\section*{Effusivity and interface conductance from the phase of a thin transducer}

\subsection*{The problem}

In frequency-domain thermoreflectance a modulated laser heats a metal film, and the reflectance of the film reports its temperature. We take a model of an aluminium film of thickness $h=80$~nm on a polyimide dielectric. The film has an assumed volumetric heat capacity $C_m=2.4$~MJ/(m$^3$\,K). Its areal heat capacity is then $c=hC_m=0.192$~J/(m$^2$\,K), with an assumed relative standard uncertainty $\sigma_c/c=3$\,\%. All results belong to this model, not to the real materials.

The table gives the phase $\phi$ of the film temperature relative to the absorbed power. The readings are made up for the exercise and rounded. Each has an independent error of standard deviation $\sigma=0.02^\circ$.

\begin{center}
\begin{tabular}{lccccc}
\hline
$f$ (kHz) & 1 & 10 & 100 & 300 & 1000 \\
$\phi$ (degrees) & $-45.98$ & $-47.92$ & $-53.38$ & $-57.98$ & $-64.62$ \\
\hline
\end{tabular}
\end{center}

Find the effusivity $e$ of the dielectric and the interface conductance $G$, with their uncertainties.

\subsection*{The forward model}

The premises are these. Heating is laterally uniform. The film has one temperature throughout its thickness and loses heat through the interface alone. The dielectric fills $z>0$ and obeys Fourier's law with constant conductivity $\kappa$ and volumetric heat capacity $C_d$, so that $e=\sqrt{\kappa C_d}$. Oscillating quantities vary as $\exp(i\omega t)$ with $\omega=2\pi f$, and square roots have positive real part.

The decaying solution of $\kappa\theta''=i\omega C_d\theta$ for the dielectric temperature is $\theta=\theta_0\exp(-z\sqrt{i\omega C_d/\kappa})$. It draws the flux $Q=-\kappa\theta'(0)=e\sqrt{i\omega}\,\theta_0$. With absorbed flux $P$ and film temperature $T$, the film balance and the interface condition are
\begin{equation}
i\omega cT=P-Q,\qquad Q=G(T-\theta_0).
\end{equation}
Eliminating $Q$ and $\theta_0$ gives
\begin{equation}\label{eq:H}
H=\frac{T}{P}=\left[i\omega c+\frac{1}{1/G+1/(e\sqrt{i\omega})}\right]^{-1}.
\end{equation}

Choose the reference frequency $f_0=\omega_0/2\pi=1000$~kHz and define
\begin{equation}\label{eq:AB}
r=\sqrt{\frac{f}{f_0}},\qquad A=\frac{c\sqrt{2\omega_0}}{e},\qquad B=\frac{e\sqrt{2\omega_0}}{G},
\end{equation}
with $u=Ar$ and $v=Br$. Then
\begin{equation}
\frac{1}{H}=e\sqrt{2\omega}\left[\frac{iu}{2}+\frac{1+v+i}{(1+v)^2+1}\right].
\end{equation}
The lag $\psi=-\phi$ is the argument of $1/H$, so
\begin{equation}\label{eq:tan}
y=\tan\psi=u+\frac{1+uv^2/2}{1+v}=1+(u-v)+\frac{v^2(1+u/2)}{1+v}.
\end{equation}

Three consequences follow. Without interface resistance, $B=0$ and $\tan\psi=1+Ar$, so the phase falls monotonically from $-45^\circ$ at $f\to0$ to $-90^\circ$ at $f\to\infty$. To first order in $r$ the phase measures the difference $A-B$, and separating $A$ from $B$ relies on the last term of \eqref{eq:tan}. Finally, multiplying $c$, $e$ and $G$ by one factor leaves $A$ and $B$ unchanged, so $c$ must be known independently.

\subsection*{The inversion}

Equation \eqref{eq:tan} is linear in $A$. At frequency $f_j$ it reads $y=Ap_j+q_j$, where
\begin{equation}
p_j=r_j\,\frac{1+v_j+v_j^2/2}{1+v_j},\qquad q_j=\frac{1}{1+v_j}.
\end{equation}
A small error in the lag, in radians, produces $\delta y=(1+y^2)\,\delta\psi$. We therefore minimise
\begin{equation}
\chi^2=\sum_j w_j\,(y_j-Ap_j-q_j)^2,\qquad w_j=\frac{1}{\sigma^2(1+y_j^2)^2},
\end{equation}
with $y_j$ taken from the readings. For fixed $B$, the condition $\partial\chi^2/\partial A=0$ gives
\begin{equation}
A(B)=\frac{\sum_j w_jp_j(y_j-q_j)}{\sum_j w_jp_j^2}.
\end{equation}
A one-dimensional search over $0\le B\le1/2$ then finds $B=0.131$ and $A=1.215$, with $\chi^2=3.5$ for three degrees of freedom. Inverting \eqref{eq:AB},
\begin{equation}\label{eq:eG}
e=\frac{c\sqrt{2\omega_0}}{A},\qquad G=\frac{2\omega_0c}{AB},
\end{equation}
gives $e=560$~W\,s$^{1/2}$/(m$^2$\,K) and $G=15.1$~MW/(m$^2$\,K).

Forcing $B=0$ instead raises $\chi^2$ to 41 and makes the inferred effusivity 10\,\% higher.

Compared with the best fit for $B=0$, the readings lie several $\sigma$ higher from 10 to 300~kHz and several $\sigma$ lower at 1000~kHz. The figure shows this by subtracting the phase of that fit, $\phi_0=-\arctan(1+A_0r)$ with $A_0=1.100$, from the readings and from the full model. With $A=1.215$ and $B=0.131$ held fixed, the full model follows both the rise and the change of sign, and this small departure is what determines $G$.

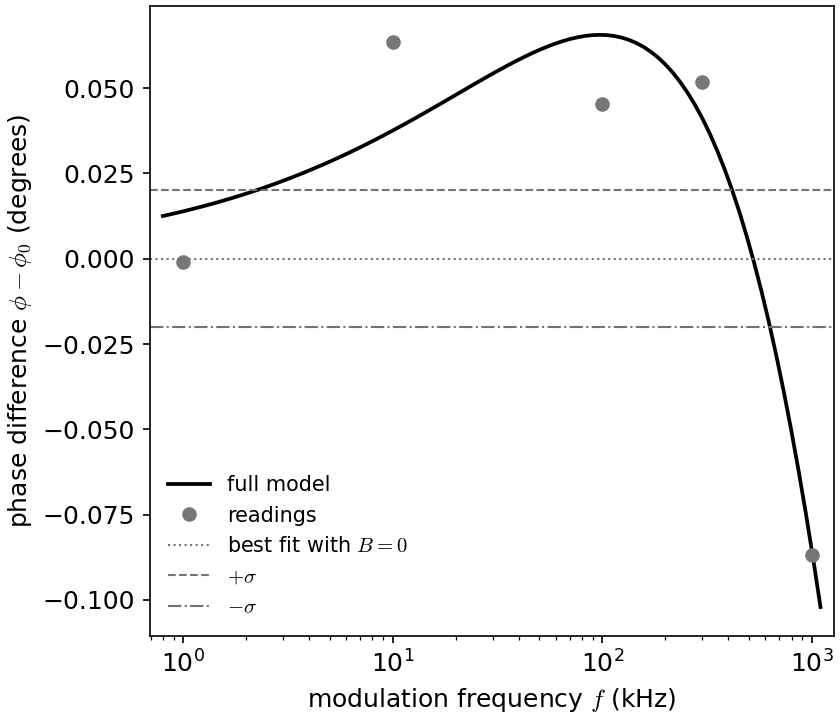

\subsection*{How the errors carry through}

We work to first order in the errors. Differentiating \eqref{eq:tan} gives the two columns of the sensitivity matrix $J$:
\begin{equation}
\frac{\partial\psi_j}{\partial A}=\frac{p_j}{1+y_j^2},\qquad
\frac{\partial\psi_j}{\partial B}=\frac{r_j\,[u_jv_j(1+v_j/2)-1]}{(1+v_j)^2(1+y_j^2)}.
\end{equation}
We evaluate them with the measured $y_j$ and the fitted $A$ and $B$. Errors $\delta\boldsymbol\psi$ move the fit by the vector $\mathbf d=(\delta A,\delta B)^{\mathsf T}$ that minimises $|\delta\boldsymbol\psi-J\mathbf d|^2$. The normal equations give
\begin{equation}\label{eq:shift}
\mathbf d=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\,\delta\boldsymbol\psi .
\end{equation}
For independent errors $\langle\delta\psi_j\,\delta\psi_k\rangle=\sigma^2\delta_{jk}$, so the covariance of $A$ and $B$ is
\begin{equation}
\Sigma=\langle\mathbf d\,\mathbf d^{\mathsf T}\rangle=\sigma^2(J^{\mathsf T}J)^{-1}.
\end{equation}
This yields $\sigma_A=0.0087$, $\sigma_B=0.011$ and a correlation coefficient of 0.989. The difference $A-B$ has the smaller uncertainty 0.0030, in line with the first-order term of \eqref{eq:tan}.

From \eqref{eq:eG}, $\delta e/e=\delta c/c-\delta A/A$ and $\delta G/G=\delta c/c-\delta A/A-\delta B/B$. Taking the error of $c$ as independent of the phase errors,
\begin{equation}
\frac{\sigma_e^2}{e^2}=\frac{\sigma_c^2}{c^2}+\frac{\Sigma_{AA}}{A^2},\qquad
\frac{\sigma_G^2}{G^2}=\frac{\sigma_c^2}{c^2}+\frac{\Sigma_{AA}}{A^2}+\frac{2\Sigma_{AB}}{AB}+\frac{\Sigma_{BB}}{B^2}.
\end{equation}
The phase errors alone contribute 0.72\,\% to $e$ and 9.4\,\% to $G$. Including the uncertainty of $c$, the answer is
\begin{equation}
e=(560\pm17)\ \mathrm{W\,s^{1/2}/(m^2\,K)},\qquad
G=(15.1\pm1.5)\ \mathrm{MW/(m^2\,K)}.
\end{equation}
The film heat capacity dominates the uncertainty of $e$, while the phase errors dominate that of $G$.

Equation \eqref{eq:shift} also carries a calibration error through. An offset that adds $0.02^\circ$ to every lag changes the inferred $e$ by 0.23\,\% and the inferred $G$ by 5.5\,\%. The phase reference thus matters more for the interface conductance than for the effusivity.